# How to read a length against a lattice: the polaron in AlN

An electron in AlN drags a cloud of optical phonons. Treating the crystal as a continuum, a variational estimate lowers its energy by $\alpha\hbar\omega$ ($\alpha$: coupling strength, $\hbar\omega$: phonon energy). That formula sums over wavevectors without end, but a lattice has a limit. Does it matter?

**Step 1: compare lengths.** In (a), count the cells across the blue circle. The more it spans, the safer the continuum.

**Step 2: switch to wavevectors.** Lengths invert: the wide circle in (a) becomes the small disc in (b), of radius $1/r_p$. The circles in (b) are cuts through spheres.

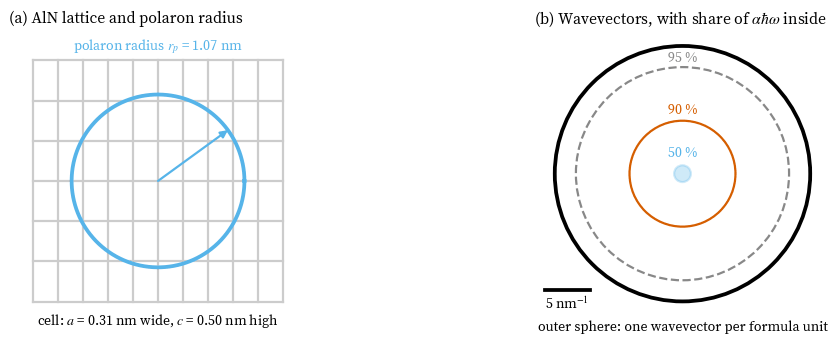

**Step 3: find the error.** The black cutoff is an estimate, so use a circle well inside it. Orange holds 90 % of $\alpha\hbar\omega$: any cutoff beyond it loses at most 10 %.

**Step 4: find the range.** Against the scale bar, the orange radius is about 6 nm⁻¹ and the black one 14 nm⁻¹. Share circles grow as $1/r_p$, so orange reaches black when

$$r_p\approx 1.07\ \text{nm}\times\frac{6}{14}\approx 0.5\ \text{nm}.$$

With the black cutoff, the error therefore stays below about 10 % for any polaron radius above 0.5 nm, about one and a half cell widths. This tests the lattice cutoff only; strong coupling needs its own check.